Appendix. The Hubbard parameter of the carbon 2p shell as a chemical hardness

PROBLEM

A carbon atom is represented by a frozen 1s²2s² core and a 2p shell that holds n electrons. The occupation n is a continuous variable, the total number of electrons is N = 4 + n, and the neutral atom has n₀ = 2. The 2p shell is taken as the highest occupied level (HOMO), and electrons are added to it or removed from it, so that dN = dn = dn_HOMO. Energies are measured from the state in which the core is bare and the 2p electrons are at rest at infinity.

The units are the hartree, E_h = 27.2114 eV, and the Bohr radius, a₀ = 0.52918 Å. The kinetic energy operator is then T = −(E_h a₀²/2)∇², and two electrons a distance r apart repel with the energy E_h a₀/r. The model rests on four premises.

Premise 1. The core acts on a 2p electron through the potential v(r) = −Z E_h a₀/r, with an assumed effective charge Z = 2.5 that does not depend on n. Every energy and length calculated below is therefore a result of the model and is not a datum of the real carbon atom.

Premise 2. The shell is spherical and not spin-polarised: each of the six 2p spin orbitals φ_i has the occupation n_i = n/6.

Premise 3. The six orbitals share the radial function R(r) ∝ r exp(−ζr/a₀). At each n the dimensionless exponent ζ takes the value that minimises the energy.

Premise 4. The energy is the Kohn–Sham functional with local exchange and no correlation term,

E = Σ_i n_i ⟨φ_i|T + v|φ_i⟩ + E_Hartree + E_x,   ρ(r) = Σ_i n_i |φ_i(r)|²,   (1)

E_Hartree = (E_h a₀/2) ∫∫ ρ(r)ρ(r′)/|r − r′| d³r d³r′,

E_x = −C_x E_h a₀ ∫ ρ^(4/3) d³r,   C_x = (3/4)(3/π)^(1/3).   (2)

This atom is to supply the on-site parameters of a self-consistent-charge density-functional tight-binding model, whose energy is

E_TB = Σ_k n_k ⟨ψ_k|H⁰|ψ_k⟩ + ½ Σ_A Σ_B γ_AB Δq_A Δq_B + E_rep.   (3)

Here the ψ_k are the tight-binding orbitals with occupations n_k. The Hamiltonian H⁰ does not depend on the charges, and its on-site elements are the levels of the neutral atoms. The number Δq_A is the excess of electrons on atom A over the neutral atom, and E_rep is a sum over pairs of atoms. The on-site coefficient γ_AA is fixed by the requirement that (3) reproduce the energy of the isolated atom through second order in Δq_A.

The ionisation energy IP and the electron affinity EA are defined by

IP = E(n₀ − 1) − E(n₀),   EA = E(n₀) − E(n₀ + 1),   (4)

so that a positive EA means that the added electron lowers the energy. The Mulliken electronegativity is χ = (IP + EA)/2. The hardness follows the Parr–Pearson convention, η = ½ d²E/dN² at the neutral atom, with the factor ½ included.

(a) Derive Janak's theorem and show that the curvature U = d²E/dN² equals the derivative of the HOMO level with respect to its occupation.

(b) Show that γ_AA equals this curvature at the neutral atom. For a quadratic E(N), express IP, EA, χ and η through the level and the curvature.

(c) Find E(n) for the model in closed form.

(d) Calculate the 2p level and U for the neutral atom, and separate U into its Hartree, exchange and relaxation parts. Check U by changing the occupation by ±δ, with δ = 0.1. Evaluate the formulas of part (b).

(e) Calculate IP and EA from the energy differences (4), and account for their departure from the quadratic results.

(f) Let γ_AB be the Coulomb energy of two normalised clouds s(r) = τ³ exp(−τr/a₀)/(8πa₀³) centred on A and B. Find the dimensionless exponent τ that gives the required γ_AA.

SOLUTION

(a) Janak's theorem

Let the orbitals depend on a set of parameters λ in such a way that they are orthonormal for every λ. The energy (1) is then a function of the occupations and of λ. We take it to be differentiable, and we take the minimum to lie at an interior point λ(n_i) that varies smoothly with the occupations.

First change one occupation with the orbitals held fixed. Since ∂ρ/∂n_i = |φ_i|², the chain rule applied to (1) and (2) gives

∂E/∂n_i = ⟨φ_i|h|φ_i⟩ ≡ ε_i,   h = T + v + v_Hartree + v_x,   (5)

with the potentials

v_Hartree(r) = E_h a₀ ∫ ρ(r′)/|r − r′| d³r′,   v_x(r) = −(4/3) C_x E_h a₀ ρ(r)^(1/3).

The operator h is the Kohn–Sham Hamiltonian. If the orbitals are varied freely, they are its eigenfunctions and the ε_i are its eigenvalues. Under premise 3 the ε_i are the eigenvalues of h within the space of the six 2p functions, because a spherical, spin-independent h is diagonal in that space.

Now let the orbitals follow the change of occupation. The total derivative is

dE/dn_i = ∂E/∂n_i + Σ_λ (∂E/∂λ)(dλ/dn_i).

At the minimum every ∂E/∂λ vanishes, so the sum drops out and dE/dn_i = ε_i. This is Janak's theorem. The proof uses the stationarity of the energy in the parameters that are varied, so it applies to the single parameter ζ of premise 3.

By spherical symmetry the six levels have a common value ε(n) = ε_HOMO. A change dn of the shell occupation changes each n_i by dn/6, and the six contributions add up to

dE/dN = dE/dn = ε(n).   (6)

A second differentiation gives

U(n) ≡ d²E/dN² = dε/dn = dε_HOMO/dn_HOMO.   (7)

The derivative of ε in (7) is a total one. The level, unlike the energy, need not be stationary in ζ, so the change of the orbital with n contributes to U. We write ε₀ = ε(n₀) and U₀ = U(n₀); the second of these is the Hubbard parameter.

(b) The on-site coefficient and the hardness

For a single atom, (3) has no pair term, and Δq_A = n − n₀ ≡ Δn. The first sum in (3) is a constant plus nε₀. Hence

E_TB(n) = E_TB(n₀) + ε₀ Δn + ½ γ_AA Δn².

By (6) and (7), the Taylor polynomial of second order of the atomic energy is

E⁽²⁾(n) = E(n₀) + ε₀ Δn + ½ U₀ Δn².   (8)

The linear terms agree by the choice of H⁰. The quadratic terms agree if

γ_AA = U₀ = d²E/dN² = dε_HOMO/dn_HOMO at n = n₀.   (9)

The derivative of (8) is ε₀ + U₀Δn. Thus γ_AA is the rise of the tight-binding level per electron added to the atom.

Suppose now that the energy has the quadratic form (8) over the whole interval −1 ≤ Δn ≤ 1. Setting Δn = −1 and Δn = +1 and using (4), we find

IP = −ε₀ + U₀/2,   EA = −ε₀ − U₀/2.   (10)

The difference of these two expressions removes the level, and their mean removes the curvature:

U₀ = IP − EA = 2η,   −ε₀ = (IP + EA)/2 = χ.   (11)

The equality U₀ = 2η follows from (7) and the definition of η, whatever the shape of E(N). The two equalities that involve IP and EA have used the quadratic form.

(c) The energy of the model shell

Put x = ζr/a₀. By premises 2 and 3 the density is ρ = n f, where the density per electron is

f(r) = (ζ/a₀)³ x² e^(−2x)/(3π).

The probability of finding an electron between x and x + dx is P(x)dx, with P(x) = (4/3)x⁴e^(−2x). All the integrals that follow reduce to

∫₀^∞ x^p e^(−qx) dx = Γ(p + 1)/q^(p+1),   p > −1, q > 0.

This formula shows that P is normalised and that ⟨1/x⟩ = (4/3)·3!/2⁴ = 1/2.

Core attraction. Since 1/r = ζ/(a₀x), the potential energy per electron is

⟨v⟩ = −Zζ⟨1/x⟩ E_h = −(Zζ/2) E_h.

Kinetic energy. The reduced radial function rR is proportional to u = x²e^(−x). For angular momentum l = 1 the radial kinetic operator acts on it as

ζ²E_h (−½ d²u/dx² + u/x²) = ζ²E_h (2/x − ½) u.

With ⟨1/x⟩ = 1/2, the kinetic energy per electron is ⟨T⟩ = (ζ²/2) E_h.

Hartree energy. By the shell theorem, two concentric spherical shells of unit charge interact through the inverse of the larger radius. The fraction of the cloud that lies inside x is

Q(x) = ∫₀^x P(y) dy = 1 − e^(−2x) [1 + 2x + 2x² + (4/3)x³ + (2/3)x⁴].

The Coulomb energy of two copies of f is therefore jζE_h, where

j = 2 ∫₀^∞ P(x) Q(x)/x dx.   (12)

The factor 2 counts the two choices of the outer electron. Integration term by term gives

j = 1 − (8/3) [3!/4⁴ + 2·4!/4⁵ + 2·5!/4⁶ + (4/3)·6!/4⁷ + (2/3)·7!/4⁸] = 93/256 = 0.36328.

For n electrons, E_Hartree = ½ j n² ζ E_h.

Exchange energy. Inserting ρ = n f and d³r = 4π(a₀/ζ)³x²dx into (2) gives E_x = −b n^(4/3) ζ E_h, with

b = 4πC_x (3π)^(−4/3) ∫₀^∞ x^(14/3) e^(−8x/3) dx = 4πC_x (3π)^(−4/3) (3/8)^(17/3) Γ(17/3) = 0.12343.

Let W(n, ζ) denote the energy before the minimisation over ζ. The four contributions add up to

W(n, ζ) = [nζ²/2 − Znζ/2 + jn²ζ/2 − b n^(4/3) ζ] E_h = n [ζ²/2 − g(n)ζ] E_h,   (13)

where

g(n) = Z/2 − jn/2 + b n^(1/3),   g′(n) = dg/dn = −j/2 + (b/3) n^(−2/3).   (14)

At fixed n > 0, expression (13) is a parabola in ζ that opens upwards. Its minimum lies at

ζ = g(n),   E(n) = −½ n g(n)² E_h,   (15)

provided that g(n) is positive, as a normalisable orbital requires. Because b/3 < j/2, the slope g′ is negative for n ≥ 1, so the orbital expands as electrons are added. The smallest exponent on the interval 1 ≤ n ≤ 3 is then g(3) = 0.8831. It is positive, and (15) holds on the whole interval.

(d) The level and the Hubbard parameter

The level is the expectation value (5). Its Hartree part is jnζE_h and its exchange part is −(4/3)b n^(1/3) ζE_h, so that

ε = [ζ²/2 − Zζ/2 + jnζ − (4/3) b n^(1/3) ζ] E_h.   (16)

Set ζ = g and use (14) to substitute Z/2 = g + jn/2 − b n^(1/3). The bracket becomes g[−g/2 + jn/2 − (b/3)n^(1/3)], and the last two terms in it equal −ng′. Therefore

ε(n) = −(g²/2 + n g g′) E_h.   (17)

Direct differentiation of E(n) in (15) gives the same expression, which confirms Janak's theorem (6) for the model.

To find the curvature, denote partial derivatives of W by subscripts. The condition W_ζ = 0 holds at every n, and its derivative along the minimum gives dζ/dn = −W_nζ/W_ζζ. Since ε = W_n, equation (7) becomes

U = W_nn + W_nζ dζ/dn = W_nn − (W_nζ)²/W_ζζ.   (18)

The first term is the curvature with the orbital frozen. The second describes the relaxation of the orbital, and it cannot be positive, because W_ζζ > 0 at the minimum. From (13), at ζ = g,

W_nn = g [j − (4/9) b n^(−2/3)] E_h,   W_nζ = −n g′ E_h,   W_ζζ = n E_h.

Substitution into (18) gives

U(n) = [j g − (4/9) b g n^(−2/3) − n g′²] E_h.   (19)

The three terms are, in order, the Hartree, exchange and relaxation parts.

For the neutral atom, (14) gives ζ = g = 1.0422 and g′ = −0.15572. The level (17) is

ε₀ = −0.2185 E_h = -5.946 eV.

The parts of (19) are

Hartree part: 0.3786 E_h = 10.303 eV,

exchange part: -0.0360 E_h = -0.980 eV,

relaxation part: -0.0485 E_h = -1.320 eV.

Their sum is the on-site coefficient,

γ_AA = U₀ = 0.2941 E_h = 8.003 eV.

The first two parts give the frozen-orbital curvature, W_nn = 9.323 eV, which exceeds U₀ by 16.5 percent.

For the check, evaluate (16) at the two displaced occupations, each with its own exponent ζ = g(n). The levels are ε(n₀ + δ) = -5.1554 eV and ε(n₀ − δ) = -6.7558 eV. Their central difference is

[ε(n₀ + δ) − ε(n₀ − δ)]/(2δ) = 8.002 eV,

which agrees with U₀ to better than one part in a thousand. The curvature of the total energy has thus been recovered from two orbital levels.

With these values of ε₀ and U₀, the quadratic formulas (10) and (11) give

IP = 5.946 eV + 4.002 eV = 9.948 eV,

EA = 5.946 eV − 4.002 eV = 1.945 eV,

χ = −ε₀ = 5.946 eV,   η = U₀/2 = 4.002 eV.

(e) Comparison with energy differences

Equations (15), (17) and (19) give the following values at the three integer occupations.

Cation, n = 1: ζ = 1.1918, E = -19.325 eV, ε = -14.768 eV, U = 9.465 eV.

Neutral atom, n = 2: ζ = 1.0422, E = -29.558 eV, ε = -5.946 eV, U = 8.003 eV.

Anion, n = 3: ζ = 0.8831, E = -31.831 eV, ε = 1.058 eV, U = 5.957 eV.

The level of the anion is positive. Its orbital is normalisable because premise 3 imposes the radial form, and the affinity below is the affinity under that premise. The definitions (4) give

IP = 10.233 eV,   EA = 2.273 eV,

IP − EA = 7.960 eV,   χ = 6.253 eV.

Both IP and EA are larger than their quadratic values, by 0.285 eV and 0.328 eV respectively. The three values of U listed above differ, so the E(n) of the model is not a parabola.

The plot below shows the level ε(n) of (17) from cation to anion for Z = 2.5, together with its tangent at the neutral atom, ε₀ + U₀Δn, which is the tight-binding level and has the slope γ_AA = 8.00 eV. The level bends below the tangent on both sides of n₀. By (6), IP and EA are the integrals of −ε(n) over the left and right halves of the interval, so both exceed their quadratic values.

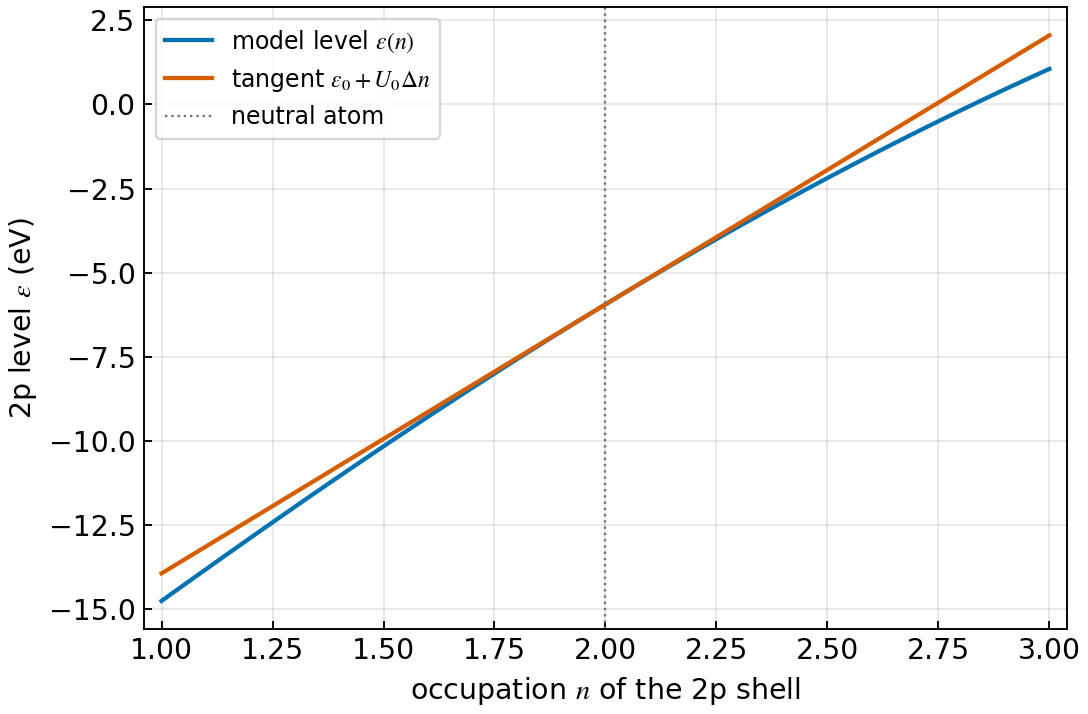

To relate the departures to the variation of U, apply Taylor's theorem with the integral remainder to E(n₀ − 1) and E(n₀ + 1). With (6) and (7) for the derivatives,

IP = −ε₀ + ∫₀¹ (1 − t) U(n₀ − t) dt,

EA = −ε₀ − ∫₀¹ (1 − t) U(n₀ + t) dt.   (20)

These relations require E(n) to have a continuous second derivative on the interval, a condition that (15) meets. For constant U they reduce to (10). Their difference is

IP − EA = ∫₋₁¹ (1 − |t|) U(n₀ + t) dt.   (21)

The triangular weight in (21) has unit area. Hence IP − EA is a weighted mean of the curvature between cation and anion, while γ_AA is the curvature at the midpoint. The weight is even in t, so the part of U(n₀ + t) that is odd in t does not contribute to IP − EA.

Now insert U(n₀ + t) = U₀ + U′t + U″t²/2 + … into (20), with the derivatives taken at n₀. The integrals of (1 − t), (1 − t)t and (1 − t)t²/2 from 0 to 1 are 1/2, 1/6 and 1/24. Therefore

IP = −ε₀ + U₀/2 − U′/6 + U″/24 + …,

EA = −ε₀ − U₀/2 − U′/6 − U″/24 + …,

and their difference and mean are

IP − EA = U₀ + U″/12 + …,   χ = −ε₀ − U′/6 + ….   (22)

The derivatives follow when (14) is inserted into (19) and the products are multiplied out:

U/E_h = Zj/2 − (3/4)j²n − (5/9)b² n^(−1/3) − (2/9)Zb n^(−2/3) + (14/9)jb n^(1/3),

U′/E_h = −(3/4)j² + (5/27)b² n^(−4/3) + (4/27)Zb n^(−5/3) + (14/27)jb n^(−2/3),

U″/E_h = −(20/81)b² n^(−7/3) − (20/81)Zb n^(−8/3) − (28/81)jb n^(−5/3).

At n₀ they are U′ = -1.873 eV and U″ = -0.480 eV.

The term −U′/6 = 0.312 eV raises IP and EA by the same amount. It is to be compared with the full shift of the electronegativity found from the energy differences, χ + ε₀ = 0.307 eV. This term cancels in IP − EA, where the first correction is U″/12 = -0.040 eV and the full departure is IP − EA − U₀ = -0.043 eV. In the model, the hardness relation in (11) is thus obeyed more closely than the electronegativity relation: IP − EA differs from U₀ by 0.54 percent of U₀, and χ differs from −ε₀ by 5.2 percent of |ε₀|.

(f) The exponent of the tight-binding charge cloud

Put y = τr/a₀. The cloud s(r) has the radial probability density y²e^(−y)/2, and the fraction of it inside y is 1 − e^(−y)(1 + y + y²/2). For two such clouds on the same centre, the argument that led to (12) gives

γ_AA = τE_h ∫₀^∞ y e^(−y) [1 − e^(−y)(1 + y + y²/2)] dy = τE_h (1 − 1/4 − 1/4 − 3/16) = (5/16) τE_h.

Equating this with U₀ according to (9), we obtain

τ = 16U₀/(5E_h) = 0.9411,

which corresponds to a decay length a₀/τ = 0.562 Å. The decay length is inversely proportional to the hardness. Since U₀ contains the exchange and relaxation parts of (19), the cloud s(r) is an effective distribution whose Coulomb energy stands for all three parts together.

RESULT

For an energy that is twice differentiable in the occupation and stationary in the orbital parameters, the on-site coefficient is γ_AA = U₀ = d²E/dN² = dε_HOMO/dn_HOMO = 2η. If the energy is also quadratic between cation and anion, then U₀ = IP − EA and −ε₀ is the Mulliken electronegativity. For the model carbon 2p shell of premises 1 to 4, with the assumed Z = 2.5, the values are γ_AA = 8.00 eV, η = 4.00 eV and −ε₀ = 5.95 eV. The energy differences of the same model give IP − EA = 7.96 eV and χ = 6.25 eV.